# Pinning by a tail of gap states: one sheet, two sheets, the whole tail

**Student:** I have two formulas for the pinning factor of a contact whose gap states decay as $N_0e^{-x/L}$. One is a simple fraction and the other is one over a Bessel function. The number of states is the same in both, and so is their mean depth. Why should the answers differ?

**Lecturer:** Because the states at one depth shift the potential that fills the states at another. Two sheets of charge are enough to show that, and we can solve them by hand. First we fix the premises.

1. The contact is planar. The metal fills $x<0$ and carries its charge on the plane $x=0$. The semiconductor fills $x>0$ and has a uniform permittivity $\varepsilon_s$. The elementary charge is $q>0$.
2. The gap states have a density $N(x)=N_0e^{-x/L}$ per unit volume and unit energy, independent of energy over the range that the Fermi level sweeps. They are filled, at zero temperature, up to the Fermi level $E_F$ of the metal.
3. The states at depth $x$ are neutral when filled up to a level $E_0(x)$, which lies a fixed energy $\Phi_0$ below the local conduction band edge $E_c(x)$. In this sense they follow the local potential.
4. The semiconductor holds no other charge, and the field vanishes beyond the tail. There is no depletion field.
5. At the boundary $E_c(0)-E_F=W-\chi$, where $W$ is the work function of the metal and $\chi$ the electron affinity of the semiconductor. Changing the metal changes $W$ and no other parameter.

We define the barrier by the band edge beyond the tail, $\Phi_B=E_c(\infty)-E_F$, and the pinning factor as $S=d\Phi_B/dW$.

## The equation to be solved

**Student:** Go slowly with the signs. A wrong one would turn screening into amplification.

**Lecturer:** Let $u(x)=E_0(x)-E_F$. Where $u>0$, the states between $E_F$ and $E_0$ are empty, so the charge density is positive: $\rho=qNu$. An electron's energy in the electrostatic potential $\varphi$ is $-q\varphi$, so Poisson's equation $\varphi''=-\rho/\varepsilon_s$ becomes $u''=q^2Nu/\varepsilon_s$. Measure depth by $t=x/L$ and define

$$L_s=\sqrt{\frac{\varepsilon_s}{q^2N_0}},\qquad g=\frac{L^2}{L_s^2}=\frac{q^2N_0L^2}{\varepsilon_s}.$$

Then

$$\frac{d^2u}{dt^2}=g\,w(t)\,u,\qquad w(t)=e^{-t}. \tag{1}$$

The weight $w$ has unit area and its centroid at $t=1$. The total density per unit area and energy is $D=N_0L$.

Premise 4 says that the slope of $u$ vanishes at large depth, where $u$ tends to a value $u_\infty$. Integrating (1) twice from there gives

$$u(t)=u_\infty+g\int_t^\infty (s-t)\,w(s)\,u(s)\,ds. \tag{2}$$

This is linear, so $u(0)$ is proportional to $u_\infty$. Since $u(0)=W-\chi-\Phi_0$ and $\Phi_B=\Phi_0+u_\infty$, we have

$$S=\frac{u_\infty}{u(0)},\qquad \Phi_B=\Phi_0+S\,(W-\chi-\Phi_0).$$

**Student:** So you work backwards. You fix the offset deep inside and ask what offset at the metal is needed to produce it.

**Lecturer:** Yes, and (2) holds for other weights too, including a few thin sheets.

## One sheet

**Student:** Then I put all the states on one sheet at their centroid, $w=\delta(t-1)$. There is no field behind the sheet, so it sits at $u_\infty$. Equation (2) gives $u(0)=u_\infty+g\,u_\infty$, and

$$S_1=\frac{1}{1+g}=\frac{1}{1+q^2N_0L^2/\varepsilon_s}. \tag{3}$$

That is the simple fraction, and I made no expansion in $g$. The potential step across a dipole layer depends on its charge and its centroid. What is left to correct?

**Lecturer:** You gave every state the offset $u_\infty$, and that sets the amount of charge as well as its centroid. The charge density is proportional to $wu$, and $u$ varies across the tail. On one sheet all states share one value of $u$, so the smallest model in which that variation matters has two.

## Two sheets

**Lecturer:** Put the fractions $w_a$ and $w_b$ of the states at depths $t=a$ and $t=b$, with $0<a<b$. Apply (2) from the inside outwards. The far sheet sits at $u(b)=u_\infty$. The near sheet sits at

$$u(a)=u_\infty\left[1+g\,w_b(b-a)\right],$$

and at the metal $u(0)=u_\infty+g\,w_a\,a\,u(a)+g\,w_b\,b\,u(b)$. Substituting,

$$\frac{1}{S_2}=1+g\,(w_aa+w_bb)+g^2\,w_aw_b\,a\,(b-a). \tag{4}$$

If we keep the total, $w_a+w_b=1$, and the centroid, $w_aa+w_bb=1$, the first two terms are your result. The third is new. It contains both weights, the distance from the metal to the near sheet, and the distance from there to the far sheet.

**Student:** It is positive, so the pinning gets stronger. I expected the near sheet to shield the far one and make it less useful.

**Lecturer:** Compare at fixed $u_\infty$. If both sheets sat at $u_\infty$, they would produce your step $g\,u_\infty$. The far sheet does sit there. Its field makes $|u|$ larger at the near sheet, which therefore holds more charge and adds to the step. A larger offset at the metal is needed for the same offset inside, and that means a smaller $S$.

**Student:** You still have four parameters and two conditions. You can tune the new term.

**Lecturer:** Then we fix all four from the tail, without looking at $S$. The moments of $e^{-t}$ are $m!$, so require $w_aa^m+w_bb^m=m!$ for $m=0,1,2,3$. These conditions are met by

$$a=2-\sqrt2,\quad b=2+\sqrt2,\quad w_a=\frac{2+\sqrt2}{4},\quad w_b=\frac{2-\sqrt2}{4}.$$

To check, note that the weights add to 1 and that $w_aa=w_bb=1/2$. The second moment is then $(a+b)/2=2$ and the third is $(a^2+b^2)/2=6$. With $w_aw_b=1/8$ and $a(b-a)=4(\sqrt2-1)$, equation (4) becomes

$$\frac{1}{S_2}=1+g+\frac{\sqrt2-1}{2}\,g^2=\left(1+\frac{g}{\sqrt2}\right)\left(1+\frac{g}{2+\sqrt2}\right). \tag{5}$$

That solves the two-sheet model for every $g$. The coefficient of $g^2$ is 0.207.

## The whole tail

**Student:** I see a quadratic. I don't see a Bessel function.

**Lecturer:** Look at how (4) is built. Each term is a chain that starts at the metal and steps inwards. Each step contributes its length, the weight on which it lands, and a factor $g$. Substituting (2) into itself repeatedly gives the same rule for any weight. For the exponential, with $t_0=0$,

$$\frac1S=1+\sum_{k=1}^\infty c_k\,g^k,\qquad c_k=\int_{0<t_1<\dots<t_k}\;\prod_{j=1}^k (t_j-t_{j-1})\,e^{-t_j}\,dt_j .$$

Use the step lengths $d_j=t_j-t_{j-1}$ as variables. Each runs from zero to infinity, the Jacobian is 1, and

$$t_1+\dots+t_k=k\,d_1+(k-1)\,d_2+\dots+d_k .$$

The integral splits into factors $\int_0^\infty y\,e^{-my}\,dy=1/m^2$, one for each $m$ from 1 to $k$. Hence $c_k=1/(k!)^2$, and

$$\frac1S=1+g+\frac{g^2}{4}+\frac{g^3}{36}+\dots$$

The modified Bessel function has the series $I_0(z)=\sum_{k\ge0}(z/2)^{2k}/(k!)^2$, which converges for every $z$. Setting $z=2\sqrt g$ gives the general statement:

$$S=\frac{1}{I_0(2\sqrt g)}=\frac{1}{I_0(2L/L_s)}. \tag{6}$$

**Student:** Equation (1) is of second order and has two solutions. Did your iteration lose one?

**Lecturer:** Premise 4 removed it. Put $z=2\sqrt g\,e^{-t/2}$, so that $d/dt=-(z/2)\,d/dz$ and $g\,e^{-t}=z^2/4$. Equation (1) turns into the modified Bessel equation of order zero,

$$z^2\frac{d^2u}{dz^2}+z\frac{du}{dz}-z^2u=0,$$

with the general solution $u=A\,I_0(z)+B\,K_0(z)$. Large depth means $z\to0$. There $K_0$ behaves as $-\ln z$ plus a constant, so its slope with respect to $t$ tends to $1/2$. That is a uniform field beyond the tail, and so $B=0$. Since $I_0(0)=1$,

$$u(x)=u_\infty\,I_0\!\left(\frac{2L}{L_s}\,e^{-x/2L}\right),$$

and at $x=0$ we have (6) again.

## What the sheets reproduce

**Student:** The tail has $1/4$ where your two sheets have 0.207. Why not move the sheets until that coefficient is right?

**Lecturer:** With positive weights and the total and centroid kept, it can't be done. Those two conditions give $w_b(b-a)=1-a$, so the coefficient in (4) is

$$w_a\,a\,(1-a)=w_a\left[\frac14-\left(a-\frac12\right)^2\right]<\frac14,$$

because $w_a<1$. Nor does any finite number of sheets give (6) for all $g$. A chain cannot land on the same sheet twice, since that step has zero length. For $n$ sheets, $1/S$ is therefore a polynomial of degree $n$, while the series of $I_0$ does not end.

Comparing (3), (5) and the series term by term, we also get an ordering for every $g>0$:

$$S<S_2<S_1 .$$

**Student:** Then in what sense does weak screening give back my formula?

**Lecturer:** Your $1/S_1$ is the series cut off after the term in $g$, and we can bound the rest. It starts with $g^2/4$, and from there each term is at most $g/9$ times the one before. A geometric series gives, for $0<g<9$,

$$\frac{g^2}{4(1+g)}<\frac{S_1}{S}-1<\frac{g^2}{4(1+g)(1-g/9)}. \tag{7}$$

The relative error of one sheet thus vanishes as $g^2/4$ when $g\to0$. At large $g$ the asymptotic form $I_0(z)\sim e^z/\sqrt{2\pi z}$ gives

$$S\sim\sqrt{\frac{4\pi L}{L_s}}\;e^{-2L/L_s},$$

whereas $n$ sheets give a pinning factor that falls as the power $g^{-n}$.

The three curves in the figure run together at small $g$ and fan out around $g=1$, where $L=L_s$, always in the order $S<S_2<S_1$. They are the pinning factors (3), (5) and (6) on logarithmic axes, for states with the same total and the same centroid. One sheet and two sheets tend to straight lines of slope $-1$ and $-2$, while the curve of the whole tail keeps steepening.

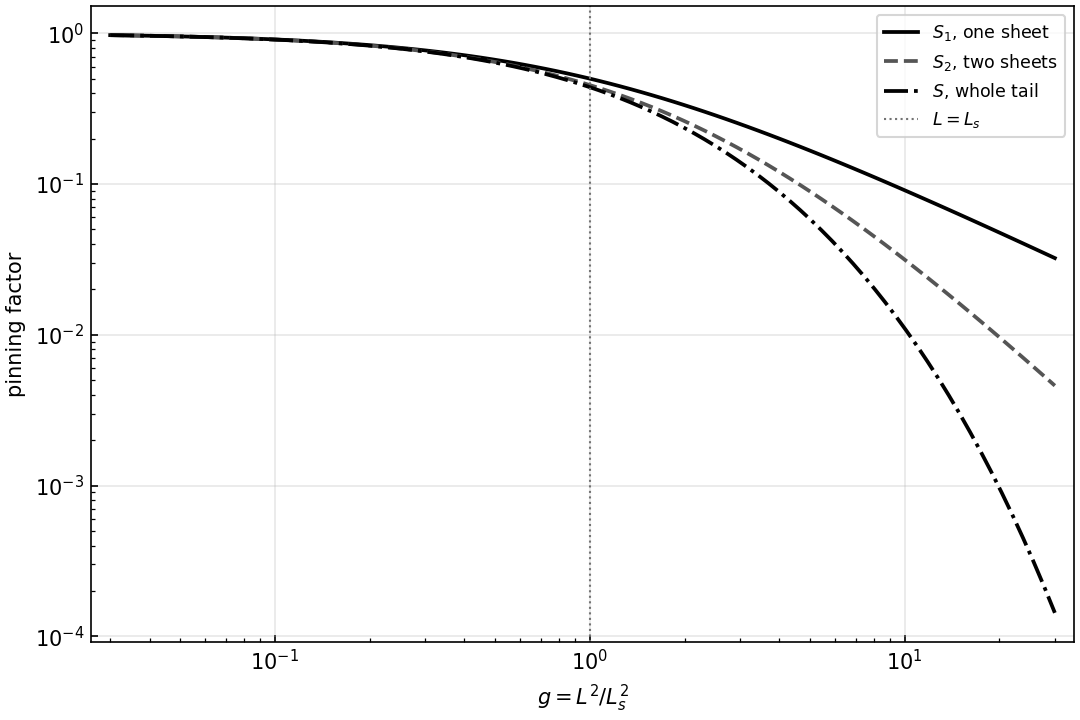

## Numbers for a short tail

**Student:** My contact is a metal on ZnS, and I picture the tail as short. Does any of this matter there?

**Lecturer:** Take a model semiconductor in the place of ZnS, with three assumed parameters: a relative permittivity of 5, a decay length $L$ of 0.15 nm, and a density $N_0$ of 10²² cm⁻³ eV⁻¹. The results belong to this model and are no data on the material.

The screening length $L_s$ is 0.166 nm, so the tail is short in the sense $L<L_s$, and $g$ is 0.814. The total density $D$ is 1.50 × 10¹⁴ cm⁻² eV⁻¹. The two-sheet model puts 1.28 × 10¹⁴ cm⁻² eV⁻¹ at a depth of 0.0879 nm and 2.20 × 10¹³ cm⁻² eV⁻¹ at 0.512 nm.

Choose a metal for which $u(0)$ is 0.5 eV. The near sheet then sits at 0.343 eV and the far sheet at 0.256 eV.

**Student:** Let me check that with capacitors. A sheet of charge $\sigma$ per unit area at depth $x$, with its countercharge on the metal, lowers $u_\infty$ by $q\sigma x/\varepsilon_s$. The charge is $q$ times the sheet's density times its own $u$. I get 0.139 eV from the near sheet and 0.104 eV from the far one. Subtracting both from $u(0)$ leaves 0.256 eV, which agrees.

**Lecturer:** And since $w_aa=w_bb$, the two contributions would be equal if the sheets sat at the same $u$. Their difference is the $g^2$ term in (5). For the whole tail, (6) puts the barrier 0.251 eV above $\Phi_0$, and your single sheet puts it 0.276 eV above.

Here are the three models for several assumed decay lengths, at the same $N_0$ and permittivity.

| $L$ (nm) | $g$ | $S_1$, one sheet | $S_2$, two sheets | $S$, whole tail |
|---|---|---|---|---|
| 0.05 | 0.0905 | 0.917 | 0.916 | 0.915 |
| 0.15 | 0.814 | 0.551 | 0.512 | 0.501 |
| 0.3 | 3.26 | 0.235 | 0.155 | 0.124 |
| 0.6 | 13.0 | 0.0713 | 0.0203 | 0.00484 |

In the first row the three agree to better than one percent. In the second row, our model contact, one sheet overestimates $S$ by 10.01 percent, between the bounds of 9.14 and 10.05 percent from (7). Two sheets reduce the error to 2.27 percent. In the last row one sheet is too high by a factor of 14.7, and two sheets by a factor of 4.20.

**Student:** I could still rescue one sheet by fitting its density to the pinning factor.

**Lecturer:** You would reproduce $S$, but with the wrong number of states. Keep the sheet at depth $L$ and set $1+q^2D_{\rm fit}L/\varepsilon_s$ equal to $I_0(2\sqrt g)$. Then

$$\frac{D_{\rm fit}}{N_0L}=\frac{I_0(2\sqrt g)-1}{g}=1+\frac g4+\frac{g^2}{36}+\dots$$

This exceeds 1 for every $g>0$. It is 1.22 for our model contact and 15.8 for the longest tail in the table. Under the five premises, the fitted sheet needs extra states to supply the step that the real distribution $N_0e^{-x/L}$ produces by sitting at offsets larger in magnitude than $u_\infty$.